**Student:** A vapor that absorbs a resonant probe is supposed to turn transparent when a second beam is added, and to delay the probe as well. If the delay grows as that beam is dimmed, what stops me from delaying a pulse by as many pulse lengths as I like?

**Lecturer:** The transparent band narrows as the delay grows. We can calculate both from five premises, using SI units and angular frequencies.

1. Each atom has two ground states $|1\rangle$, $|2\rangle$ and an excited state $|3\rangle$. A probe of carrier frequency $\omega$ drives the 1–3 transition, whose dipole matrix element $\mu$ is real. A constant control field drives the 2–3 transition with real Rabi frequency $\Omega_c$. Both carriers are resonant for an atom at rest, and we make the rotating-wave approximation.
2. The optical coherence $\rho_{31}$ decays at the rate $\Gamma/2$ and the ground-state coherence $\rho_{21}$ at the rate $\gamma_{12}$. Without the probe, all atoms are in $|1\rangle$ and stay there. We keep the response to first order in the probe.
3. The atoms are independent, with mass $m$ and uniform density $n$. Each keeps its velocity $v$ along the beams, drawn from a Maxwell distribution at temperature $T$.
4. Both beams travel along $+z$, and we set both Doppler shifts equal to $kv$, with $k=\omega/c$. The atoms are slow compared with the probe envelope, so we drop their motion across it.
5. The vapor fills a lossless fiber of length $L$, whose single mode we treat as a uniform plane wave with the vacuum wave number. The envelope varies slowly over an optical period and a wavelength, and the susceptibility obeys $|\chi|\ll1$.

## The susceptibility

**Student:** Before any factors of two appear, how are the field and its Rabi frequency defined?

**Lecturer:** The probe field is $E=\tfrac12\mathcal E(z,t)e^{i(kz-\omega t)}+\text{c.c.}$, and $\Omega_p=\mu\mathcal E/\hbar$. An envelope component proportional to $e^{-i\delta t}$ has the optical frequency $\omega+\delta$, so $\delta$ is the probe detuning.

A moving atom sees both frequencies lowered by $kv$. In the rotating frame this raises level 3 by $\hbar kv$ and leaves level 2 in place, because the two shifts cancel in the difference of the frequencies:

$$\frac{H}{\hbar}=kv\,|3\rangle\langle3|-\frac12\Big(\Omega_p|3\rangle\langle1|+\Omega_c|3\rangle\langle2|+\text{h.c.}\Big).$$

Take the 31 and 21 elements of $\dot\rho=-(i/\hbar)[H,\rho]$ and add the damping of premise 2:

$$\dot\rho_{31}=-\Big(\frac\Gamma2+ikv\Big)\rho_{31}+\frac i2\Omega_p(\rho_{11}-\rho_{33})+\frac i2\Omega_c\rho_{21},$$

$$\dot\rho_{21}=-\gamma_{12}\rho_{21}+\frac i2\Omega_c\rho_{31}-\frac i2\Omega_p\rho_{23}.$$

**Student:** Those equations don't close. And the control is strong, so why can you ignore the population it moves, or its own absorption?

**Lecturer:** Without the probe, the control couples two empty states. The probe enters the equations for $\rho_{22}$, $\rho_{33}$ and $\rho_{23}$ multiplied by $\rho_{31}$, $\rho_{21}$ or their conjugates, which are themselves of first order. Those three elements are therefore of second order. To first order the control induces no polarization and is not absorbed, and we may put $\rho_{11}=1$ and $\rho_{33}=\rho_{23}=0$. For one Fourier component the equations become

$$\Big(\frac\Gamma2+ikv-i\delta\Big)\rho_{31}=\frac i2\Omega_p+\frac i2\Omega_c\rho_{21},\qquad(\gamma_{12}-i\delta)\rho_{21}=\frac i2\Omega_c\rho_{31}.\tag{1}$$

Solve the second for $\rho_{21}$ and insert it into the first:

$$\rho_{31}=\frac{i\Omega_p/2}{w+ikv},\qquad w=\frac\Gamma2-i\delta+\frac{\Omega_c^2}{4(\gamma_{12}-i\delta)}.\tag{2}$$

Write the polarization as $P=\tfrac12\mathcal Pe^{i(kz-\omega t)}+\text{c.c.}$ It is the density times the mean dipole, so $\mathcal P=2n\mu\langle\rho_{31}\rangle$, where the brackets average over velocity. With the definition $\mathcal P=\varepsilon_0\chi\mathcal E$,

$$\chi(\delta)=\frac{n\mu^2}{\varepsilon_0\hbar}\left\langle\frac{i}{\dfrac\Gamma2-i\delta+ikv+\dfrac{\Omega_c^2}{4(\gamma_{12}-i\delta)}}\right\rangle.\tag{3}$$

For $\gamma_{12}=0$ the last term of the denominator diverges as $\delta\to0$, and $\chi$ vanishes. This is electromagnetically induced transparency.

**Student:** You get transparency from a diverging denominator. What is the atom doing?

**Lecturer:** Put $\gamma_{12}=\delta=0$ directly into (1). The second equation gives $\rho_{31}=0$, and the first then gives $\rho_{21}=-\Omega_p/\Omega_c$. These are the coherences of the state $|1\rangle-(\Omega_p/\Omega_c)|2\rangle$. When $H$ acts on it, the amplitudes for reaching $|3\rangle$ from the two ground states cancel, so the atom is not excited. The size of $\rho_{21}$ also shows that a weak probe here means $|\Omega_p|\ll\Omega_c$.

## Propagation and delay

**Student:** A susceptibility is a local response. How does it become a delay?

**Lecturer:** Insert $E$ and $P$ into the wave equation $\partial_z^2E-c^{-2}\partial_t^2E=\mu_0\partial_t^2P$. By premise 5 we drop second derivatives of $\mathcal E$ and all derivatives of $\mathcal P$, which leaves

$$\Big(\partial_z+\frac1c\partial_t\Big)\mathcal E=\frac{ik}{2\varepsilon_0}\mathcal P.$$

For one Fourier component this reads $\partial_z\mathcal E=i(\delta/c+k\chi/2)\mathcal E$. Integration over the fiber gives

$$\mathcal E(L,\delta)=\mathcal E(0,\delta)\,e^{i\delta L/c}\,e^{-df/2},\qquad f=\left\langle\frac{\Gamma/2}{w+ikv}\right\rangle,\qquad d=\frac{2n\mu^2kL}{\varepsilon_0\hbar\Gamma}.\tag{4}$$

The intensity transmission and the phase added by the atoms are

$$\mathcal T=e^{-d\,\mathrm{Re}f},\qquad\phi=-\frac d2\,\mathrm{Im}f.$$

For atoms at rest, on resonance and without control, $f=1$ and $\mathcal T=e^{-d}$. Thus $d$ is the resonant optical depth, for intensity, of atoms at rest.

A phase $\phi=\delta\tau$ turns each $e^{-i\delta t}$ into $e^{-i\delta(t-\tau)}$ and so shifts the envelope in time. We therefore define the delay as $\tau=\phi'(0)$, and the group velocity is $L/(L/c+\tau)$. We define the half-width $\delta_e$ as the smallest positive detuning at which $\mathcal T$ has fallen to $\mathcal T(0)/e$.

Now take $\gamma_{12}=0$ and multiply the numerator and denominator of $f$ by $-4i\delta$:

$$f=\left\langle\frac{-2i\Gamma\delta}{\Omega_c^2-4\delta^2+4kv\delta-2i\Gamma\delta}\right\rangle.\tag{5}$$

For atoms at rest its expansion is

$$f=-\frac{2i\Gamma\delta}{\Omega_c^2}+\frac{4\Gamma^2\delta^2}{\Omega_c^4}+O(\delta^3).$$

The first term fixes the delay and the second fixes the transmission:

$$\tau=\tau_0\equiv\frac{d\,\Gamma}{\Omega_c^2},\qquad\mathcal T\simeq\exp\Big(-\frac{4d\,\Gamma^2\delta^2}{\Omega_c^4}\Big)=e^{-\delta^2/\delta_0^2},\qquad\delta_0\equiv\frac{\Omega_c^2}{2\Gamma\sqrt d}.\tag{6}$$

At this order $\delta_e=\delta_0$, and the control cancels from the product:

$$\boxed{\tau_0\,\delta_0=\frac{\sqrt d}{2}}\tag{7}$$

Halving the control intensity doubles the delay and halves the window.

**Student:** You used a Taylor expansion all the way out to the $1/e$ point. Couldn't a strong control beat (7) through the terms you dropped?

**Lecturer:** For atoms at rest we can find the width without expanding. Equation (5) gives

$$\mathrm{Re}f=\frac{4\Gamma^2\delta^2}{(\Omega_c^2-4\delta^2)^2+4\Gamma^2\delta^2},$$

which rises monotonically from 0 at $\delta=0$ to 1 at $\delta=\Omega_c/2$. For $d>1$ the condition $d\,\mathrm{Re}f=1$ has one solution in that interval, and it obeys $\Omega_c^2-4\delta_e^2=2\Gamma\delta_e\sqrt{d-1}$. The positive root of this quadratic, multiplied by $\tau_0$, is

$$\tau_0\delta_e=\frac{d}{\sqrt{d-1}+\sqrt{d-1+4\Omega_c^2/\Gamma^2}}<\frac{d}{2\sqrt{d-1}}.\tag{8}$$

A stronger control lowers the product. For $d\gg1$ the upper bound becomes $\sqrt d/2$, and the product approaches it when $\Omega_c\ll\Gamma\sqrt d$. In this sense (7) is the delay-bandwidth limit.

## Moving atoms

**Student:** In a warm vapor the Doppler shifts can be much larger than $\Gamma$, and then most atoms are off resonance. Shouldn't I replace $d$ by the smaller, Doppler-broadened optical depth?

**Lecturer:** Let us do the average. The shift $kv$ is Gaussian, with zero mean and variance $\sigma^2=k^2k_BT/m$. Since $\mathrm{Re}\,w>0$, we can write $1/(w+ikv)=\int_0^\infty e^{-(w+ikv)t}\,\mathrm dt$ and use $\langle e^{-ikvt}\rangle=e^{-\sigma^2t^2/2}$. Completing the square gives

$$f=\frac\Gamma2\int_0^\infty e^{-wt-\sigma^2t^2/2}\,\mathrm dt=\sqrt{\frac\pi8}\,\frac\Gamma\sigma\,e^{w^2/2\sigma^2}\,\mathrm{erfc}\Big(\frac{w}{\sqrt2\,\sigma}\Big).\tag{9}$$

Without control and on resonance, $w=\Gamma/2$. The optical depth is then $d_D=df$, which tends to $\sqrt{\pi/8}\,d\,\Gamma/\sigma$ for $\sigma\gg\Gamma$. That is your smaller depth.

With the control on, return to (5) and abbreviate $A=2i\Gamma-4kv$. The denominator is $\Omega_c^2-A\delta-4\delta^2$, and the geometric series gives, for small $\delta$,

$$f=-\frac{2i\Gamma\delta}{\Omega_c^2}\left\langle1+\frac{A\delta}{\Omega_c^2}+\Big(\frac4{\Omega_c^2}+\frac{A^2}{\Omega_c^4}\Big)\delta^2+\Big(\frac{8A}{\Omega_c^4}+\frac{A^3}{\Omega_c^6}\Big)\delta^3+\dots\right\rangle.$$

Odd powers of $v$ average to zero, so

$$\langle A\rangle=2i\Gamma,\qquad\langle A^2\rangle=16\sigma^2-4\Gamma^2,\qquad\langle A^3\rangle=2i\Gamma\,(48\sigma^2-4\Gamma^2).$$

Separate the real and imaginary parts, and use $\Omega_c^4=4\Gamma^2d\,\delta_0^2$:

$$\phi=\tau_0\delta+\eta\Big(\frac\delta{\delta_0}\Big)^3+\dots,\qquad\eta=\frac{\Omega_c^2+4\sigma^2-\Gamma^2}{2\Gamma^2\sqrt d},\tag{10}$$

$$-\ln\mathcal T=\Big(\frac\delta{\delta_0}\Big)^2+\epsilon\Big(\frac\delta{\delta_0}\Big)^4+\dots,\qquad\epsilon=\frac{2\Omega_c^2+12\sigma^2-\Gamma^2}{\Gamma^2d}.\tag{11}$$

The leading terms contain no $\sigma$, so (6) and (7) hold with $d$, the depth of atoms at rest, and not with $d_D$. Near $\delta=0$ the control term in $w$ outweighs $kv$, and every velocity class contributes the same delay. The motion enters through $\eta$ and $\epsilon$. Setting (11) equal to 1 gives $\delta_e\simeq\delta_0(1-\epsilon/2)$ to first order in $\epsilon$, so the width in (6) requires $|\epsilon|\ll1$.

## Pulses and ground-state decay

**Student:** I asked about pulse lengths, and so far you have given me a width in frequency.

**Lecturer:** Send in $\mathcal E_0e^{-t^2/2t_0^2}$, whose intensity has the $1/e$ half-duration $t_0$. Its spectrum is proportional to $e^{-\delta^2t_0^2/2}$. At the order of (6), the atoms multiply it by $e^{i\delta\tau_0-\delta^2/2\delta_0^2}$. With $t'=t-L/c-\tau_0$, the output is

$$\mathcal E(L,t)=\frac{\mathcal E_0t_0}{\sqrt{2\pi}}\int_{-\infty}^\infty e^{-\delta^2t_1^2/2-i\delta t'}\,\mathrm d\delta=\mathcal E_0\frac{t_0}{t_1}e^{-t'^2/2t_1^2},\qquad t_1^2=t_0^2+\frac1{\delta_0^2}.$$

The peak intensity falls by the factor $(t_0/t_1)^2$ and the duration grows by $t_1/t_0$, so the transmitted energy fraction is $W=t_0/t_1$. Since $1/(\delta_0t_1)=\sqrt{1-W^2}$,

$$\frac{\tau_0}{t_1}=\frac{\sqrt d}{2}\sqrt{1-W^2}<\frac{\sqrt d}{2}.\tag{12}$$

At fixed $W$, doubling the delay measured in output half-durations takes four times the optical depth.

The output spectrum extends to $|\delta|\sim1/t_1$, where the terms dropped from (10) and (11) are $\eta/(\delta_0t_1)^3$ and $\epsilon/(\delta_0t_1)^4$. Equation (12) assumes that both are small. Because $\eta$ falls as $1/\sqrt d$ while $\epsilon$ falls as $1/d$, the cubic phase can be large at the edge of a window whose transmission is still close to Gaussian.

**Student:** All of this had $\gamma_{12}=0$. If collisions with the fiber wall destroy the ground-state coherence, can I still lengthen the delay by dimming the control?

**Lecturer:** You can, at a cost in transmission. With $s=\gamma_{12}-i\delta$, equations (2) and (4) give

$$f=\left\langle\frac{2\Gamma s}{\Omega_c^2+4s\,(\Gamma/2-i\delta+ikv)}\right\rangle\simeq\frac{2\Gamma s}{\Omega_c^2},$$

where the last step assumes $|s|\,(\Gamma+|\delta|+\sigma)\ll\Omega_c^2$. Then $e^{-df/2}\simeq e^{i\delta\tau_0-\gamma_{12}\tau_0}$. At this order the delay is unchanged, and the amplitude decays at the rate $\gamma_{12}$ for the duration of the delay:

$$\mathcal T(0)\simeq e^{-2\gamma_{12}\tau_0}.\tag{13}$$

Low loss thus calls for $\gamma_{12}\tau_0\ll1$. On the other side, the control contributes $2\Omega_c^2/(\Gamma^2d)=2/(\Gamma\tau_0)$ to $\epsilon$. Within premises 1 to 5, a window that is nearly transparent and has the product (7) is obtained for

$$\frac1\Gamma\ll\tau_0\ll\frac1{\gamma_{12}},\qquad d\gg1+\frac{12\sigma^2}{\Gamma^2}.$$

## Warm cesium in a hollow-core fiber

**Student:** Those are several inequalities at once. How close does a warm vapor in a fiber come to $\sqrt d/2$?

**Lecturer:** Take a three-level model of cesium vapor, with atomic mass 133 amu, at 340 K in a hollow-core fiber of length 30 cm. The following parameters are assumed, so the results are those of the model:

- wavelength $2\pi/k$ = 900 nm and dipole matrix element $\mu$ = 2 × 10⁻²⁹ C m;
- density $n$ = 2 × 10¹² cm$^{-3}$;
- linewidth $\Gamma/2\pi$ = 5 MHz and control Rabi frequency $\Omega_c/2\pi$ = 300 MHz;
- ground-state decay $\gamma_{12}/2\pi$ = 100 kHz, which includes the effect of the wall.

Equation (4) gives $d$ = 1.14 × 10⁵. The Doppler width is $\sigma/2\pi$ = 162 MHz, and (9) gives $d_D$ = 2180 without the control.

The integral in (9) bounds $|f|$ by $\sqrt{\pi/8}\,\Gamma/\sigma$, so $|\chi|=d|f|/(kL)$ is at most 0.0011, as premise 5 requires. The group velocity is 2.97 × 10⁵ m/s, against a thermal speed $\sqrt{k_BT/m}$ of 146 m/s, as premise 4 requires.

The table compares the leading-order formulas with the full velocity average, from which the phase slope and the $1/e$ point are found numerically.

| Calculation | Delay $\tau$ (ns) | Half-width $\delta_e/2\pi$ (MHz) | Product $\tau\delta_e$ |
|---|---|---|---|
| Equations (6) and (7) | 1010 | 26.6 | 169 |
| Full average, $\gamma_{12}=0$ | 1010 | 24.5 | 155 |
| Full average, assumed $\gamma_{12}$ | 1010 | 22.4 | 142 |

Here $\epsilon$ = 0.173, so the first-order correction predicts a window narrower than $\delta_0$ by 8.7 percent. The full average with $\gamma_{12}=0$ gives 8.1 percent. Using $d_D$ in (7) would have given a product of 23.4, which is too small by more than a factor of five. With the assumed $\gamma_{12}$ the window narrows further, and the central transmission is 0.281, in agreement with the value 0.281 from (13).

The plot below shows one half of the symmetric transmission window for $d$ = 1.14 × 10⁵, $\Omega_c/2\pi$ = 300 MHz and $\sigma/2\pi$ = 162 MHz. With $\gamma_{12}=0$, the full average (9) follows the Gaussian (6) near the center and drops below it in the wing, reaching $1/e$ at 24.5 MHz instead of 26.6 MHz. The assumed decay $\gamma_{12}/2\pi$ = 100 kHz lowers the whole curve, and costs much more in height than in width.

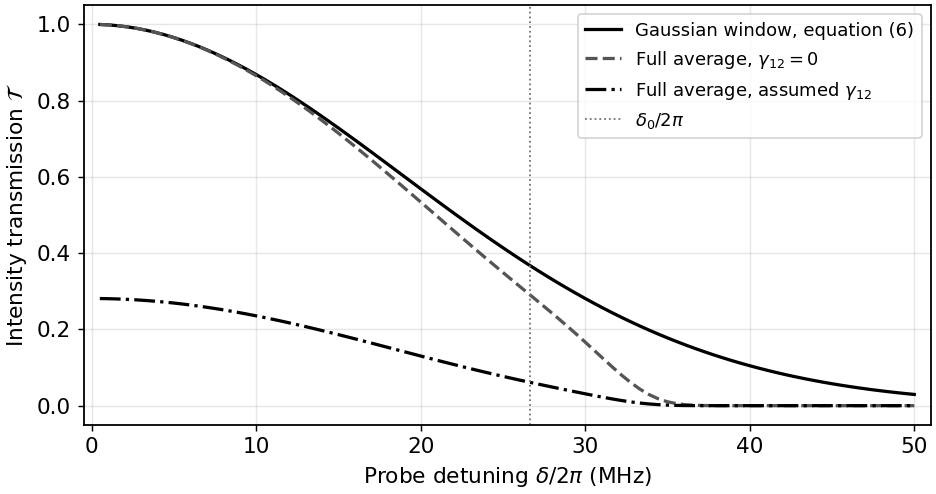

**Student:** And can a pulse use that whole window?

**Lecturer:** Not while keeping the Gaussian shape, because the cubic phase at $\delta=\delta_0$ is $\eta$ = 11.5 rad. It drops to one radian at $\delta=1/t_1$ when $t_1=\eta^{1/3}/\delta_0$ = 13.5 ns, so (12) applies to pulses long compared with that time.

For $t_0$ = 50 ns and $\gamma_{12}=0$, the dropped phase is 0.019 rad. The pulse leaves with $t_1$ = 50.4 ns and the energy fraction $W$ = 0.993. It is delayed by 20.1 output half-durations, against the limit $\sqrt d/2$ = 169.